Masses from the relativistic shift of a two-body orbit

An electron and a proton are treated as spinless classical point charges −e and +e on a circular orbit with angular momentum ħ, the Bohr orbit. Their masses are regarded as unknown. Two computed orbital quantities, one from the Coulomb problem and one from the terms of order 1/c², determine both masses. Gaussian units are used, so e² here stands for e²/(4πε₀) in SI quantities. Self-fields are left out, and terms beyond 1/c² in the Lagrangian are dropped.

1. Eliminating the field

Let charge 2 be at x₂ with velocity v₂, and let R be the vector from x₂ to the field point, with R = |R| and n = R/R. In the Coulomb gauge, ∇·A = 0, the scalar potential is the instantaneous φ = q₂/R, and the vector potential obeys

∇²A − (1/c²) ∂²A/∂t² = −(4π/c) j + (1/c) ∇ ∂φ/∂t.

The source of A carries a factor 1/c. Retardation adds at least one further power of 1/c, and the coupling (q₁/c) v₁·A adds another. Retardation therefore enters the Lagrangian at order 1/c³ or higher, and the second time derivative is dropped.

Since ∂φ/∂t = −q₂ v₂·∇(1/R) and ∇²R = 2/R, the solution that vanishes at infinity is

A = q₂v₂/(cR) − (q₂/2c) ∇(v₂·∇R).

With ∂ᵢ∂ⱼR = (δᵢⱼ − nᵢnⱼ)/R this becomes

A = (q₂/2cR) [v₂ + n(n·v₂)].   (1)

The Lagrangian of charge 1 in this field is −m₁c²√(1 − v₁²/c²) − q₁φ + (q₁/c) v₁·A. Its interaction part is symmetric under exchange of the particles. Adding the free Lagrangian of charge 2 therefore gives one function that yields both equations of motion. Expanding the square roots and omitting the constant rest energies gives the Darwin Lagrangian

L = Σₐ (mₐvₐ²/2 + mₐvₐ⁴/8c²) − q₁q₂/r + (q₁q₂/2c²r) [v₁·v₂ + (v₁·n)(v₂·n)],   (2)

where r is the separation and n the unit vector along it.

2. The Hamiltonian

Write L = L₀ + L₁, with L₁ containing the 1/c² terms. At fixed momenta, the function Σ pₐ·vₐ − L₀ is stationary at vₐ = pₐ/mₐ. The 1/c² correction to the velocities therefore changes it at order 1/c⁴. To order 1/c² the Hamiltonian is H₀ − L₁, with vₐ replaced by pₐ/mₐ in L₁:

H = Σₐ (pₐ²/2mₐ − pₐ⁴/8mₐ³c²) + q₁q₂/r − (q₁q₂/2m₁m₂c²r) [p₁·p₂ + (p₁·n)(p₂·n)].   (3)

The last term is the orbit-orbit interaction.

H depends on the positions through their difference alone, so the total momentum is conserved. Choose the frame in which it vanishes: p₁ = −p₂ = p. Define

M = m₁ + m₂,  μ = m₁m₂/M,  ν = μ/M,  k = −q₁q₂ = e².

Then 1/m₁³ + 1/m₂³ = (1 − 3ν)/μ³ and 1/(m₁m₂) = ν/μ². A marker λ is placed on the 1/c² terms, with λ = 1 the physical value:

H = p²/2μ − k/r − λ { (1 − 3ν)p⁴/(8μ³c²) + (νk/2μ²c²r)(p² + pᵣ²) },   (4)

where pᵣ = p·n and p² = pᵣ² + J²/r² for angular momentum J. For opposite charges in this frame the orbit-orbit term lowers the energy.

3. The circular orbit

A circular orbit has pᵣ = 0 and ∂H/∂r = 0. At λ = 0 these conditions give r₀ = J²/(μk) and p₀ = μk/J. There ∂²H/∂r² = k/r₀³ is positive, so the orbit continues smoothly to small λ. Because ∂H/∂r = 0 along the family of circular orbits, the change of radius does not contribute to dE/dλ, which equals ∂H/∂λ at r₀:

dE/dλ = −(μk⁴/c²J⁴) [(1 − 3ν)/8 + ν/2] = −(1 + ν) μk⁴/(8c²J⁴).   (5)

In the combination 1 + ν, the kinetic terms contribute −3ν and the orbit-orbit term +4ν.

For the same reason the angular frequency ω = ∂H/∂J equals dE/dJ along the family. With E = −μk²/(2J²) at λ = 0, differentiation followed by J = ħ gives

ω₀ = μk²/ħ³,   (6)
ω₁ ≡ dω/dλ at λ = 0 = (1 + ν) μk⁴/(2c²ħ⁵) = ½α²(1 + ν) ω₀,   (7)

where α = e²/(ħc). The derivative ω₁ isolates the linear coefficient. Terms in λ², which have the same order as the dropped 1/c⁴ terms, do not enter it.

4. The inverse problem

The following values are made for this exercise. They represent the output of an orbit calculation with J = ħ, rounded to the digits shown:

ω₀ = 4.131887 × 10¹⁶ rad/s, rounding error at most 5 × 10⁹ rad/s
ω₁ = 1.100741 × 10¹² rad/s, rounding error at most 5 × 10⁵ rad/s

The constants ħ, c and e² are the same in the calculation and in the inversion, so they contribute no error. Find the two masses and the error bounds that follow from the rounding.

Equations (6) and (7) invert to

μ = ħ³ω₀/k²,  ν = 2ω₁/(α²ω₀) − 1.   (8)

The sum of the masses is μ/ν and their product is μ²/ν. They are therefore the two roots of m² − (μ/ν)m + μ²/ν = 0:

m± = (μ/2ν)(1 ± s),  s = √(1 − 4ν).   (9)

Positive real masses require 0 < ν ≤ 1/4. Equation (4) is unchanged when the two masses are exchanged, so the data do not tell which charge carries which mass. The identification of the lighter particle with the electron is a premise of the setting.

The data give

μ = 9.104425 × 10⁻³¹ kg,  ν = 5.437 × 10⁻⁴,
m₋ = 9.109380 × 10⁻³¹ kg,  m₊ = 1.6737 × 10⁻²⁷ kg.

5. How the errors carry through

Differentiating (8) gives

δμ/μ = δω₀/ω₀,  δν = (1 + ν)(δω₁/ω₁ − δω₀/ω₀).   (10)

From (9), with (1 + s)(1 − s) = 4ν,

∂ln m₊/∂ν = −2/[s(1 − s)],  ∂ln m₋/∂ν = 2/[s(1 + s)],   (11)

both at fixed μ. Define the gains

G₊ = 2(1 + ν)/[s(1 − s)],  G₋ = 2(1 + ν)/[s(1 + s)].

Combining (10) and (11) yields

δm₊/m₊ = (1 + G₊) δω₀/ω₀ − G₊ δω₁/ω₁,   (12)
δm₋/m₋ = (1 − G₋) δω₀/ω₀ + G₋ δω₁/ω₁.   (13)

For small ν, G₊ approaches 1/ν and G₋ approaches 1. The heavy mass is inferred from the small excess of 2ω₁/(α²ω₀) over one, and this subtraction amplifies its relative error. Here G₊ = 1841 and G₋ = 1.0022.

The light mass behaves differently. Expanding (9) gives m₋ = μ(1 + ν + 2ν² + …), while (7) shows that μ(1 + ν) is proportional to ω₁ alone. Through first order in ν, the light mass is thus fixed by the relativistic coefficient ω₁. The relative error of ω₀ enters (13) with the coefficient 1 − G₋ = −4ν + …, which vanishes as ν → 0.

The two gains move apart as ν decreases: G₊ climbs along 1/ν, while G₋ levels off at 1. Both are plotted against ν, on which alone they depend, and the vertical line marks the value from the data. Toward the right edge G₊ lies visibly above 1/ν, and G₋ has risen above 1.

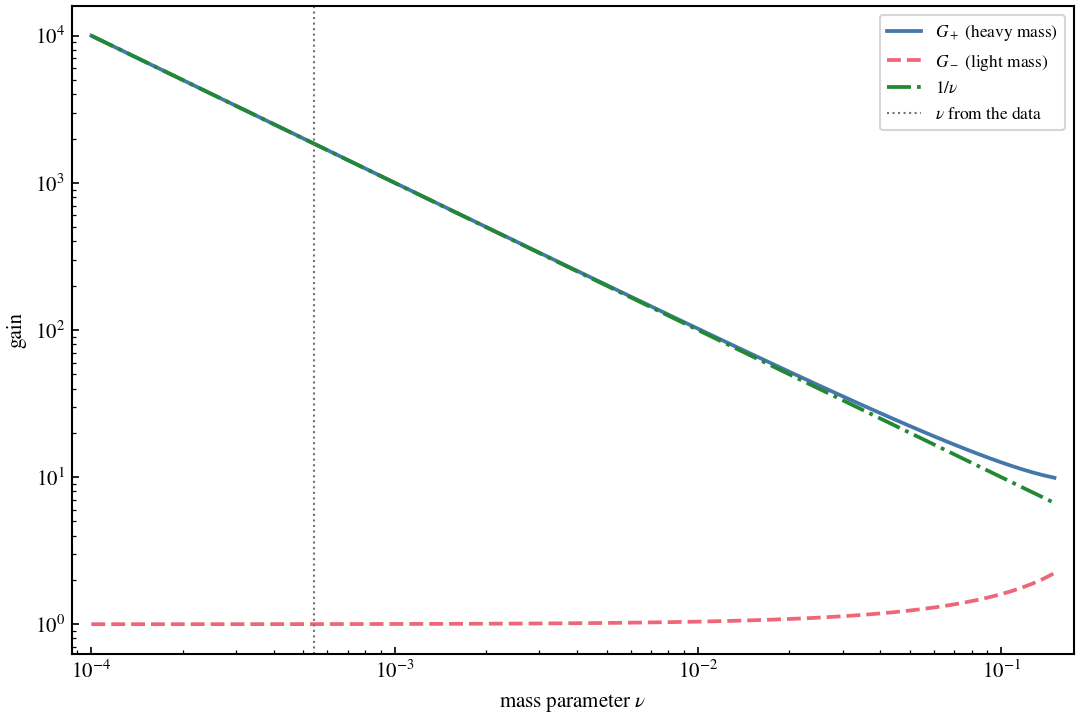

Let ρ₀ and ρ₁ be the largest relative rounding errors of ω₀ and ω₁. Their values are 1.2 × 10⁻⁷ and 4.5 × 10⁻⁷. Adding the magnitudes of the terms in (12) and (13) gives the first-order bounds

|δm₊|/m₊ ≤ (1 + G₊)ρ₀ + G₊ρ₁ = 0.0011,
|δm₋|/m₋ ≤ |1 − G₋|ρ₀ + G₋ρ₁ = 4.6 × 10⁻⁷.

The interval for the heavy mass can also be found without linearization. By (12), m₊ rises with ω₀ and falls with ω₁ as long as 0 < ν < 1/4. Its extremes over the rounding rectangle therefore lie at two opposite corners. Inserting these corners into (8) and (9) gives

1.6720 × 10⁻²⁷ kg ≤ m₊ ≤ 1.6755 × 10⁻²⁷ kg.

The proton mass, 1.6726 × 10⁻²⁷ kg, lies inside this interval. The electron mass, 9.109384 × 10⁻³¹ kg, lies within the bound for m₋.

Two consequences follow from (12) and (13). First, a common relative error η in both frequencies, such as an error of the time unit, changes each mass by the relative amount η, because the gains cancel. The amplified quantity is the error of the ratio ω₁/ω₀. Second, if ω₀ is free of error, a heavy mass good to 1 percent requires, to first order, a relative error of ω₁ no larger than 5.4 × 10⁻⁶. The data given meet this requirement on ω₁.

6. What the data say about the orbit-orbit term

Suppose the orbit-orbit term is omitted from (4) while the kinetic corrections are kept. The factor 1 + ν in (7) then becomes 1 − 3ν, and the same data would give

ν(kinetic terms alone) = −ν/3 = −1.812 × 10⁻⁴,

where the ν on the right is the value from (8). No pair of positive masses has a negative ν. Rounding cannot remove the contradiction: the smallest value of ν from (8) over the rounding rectangle is 5.431 × 10⁻⁴, which is still positive. Within the model, the sign of 2ω₁/(α²ω₀) − 1 thus excludes the Hamiltonian without the orbit-orbit term, and the size of this quantity fixes the mass ratio

m₊/m₋ = (1 + s)/(1 − s) = 1837.4,

with the relative error bound G₊ρ₁ + G₊ρ₀ + G₋ρ₁ + G₋ρ₀ = 0.0011, obtained by subtracting (13) from (12).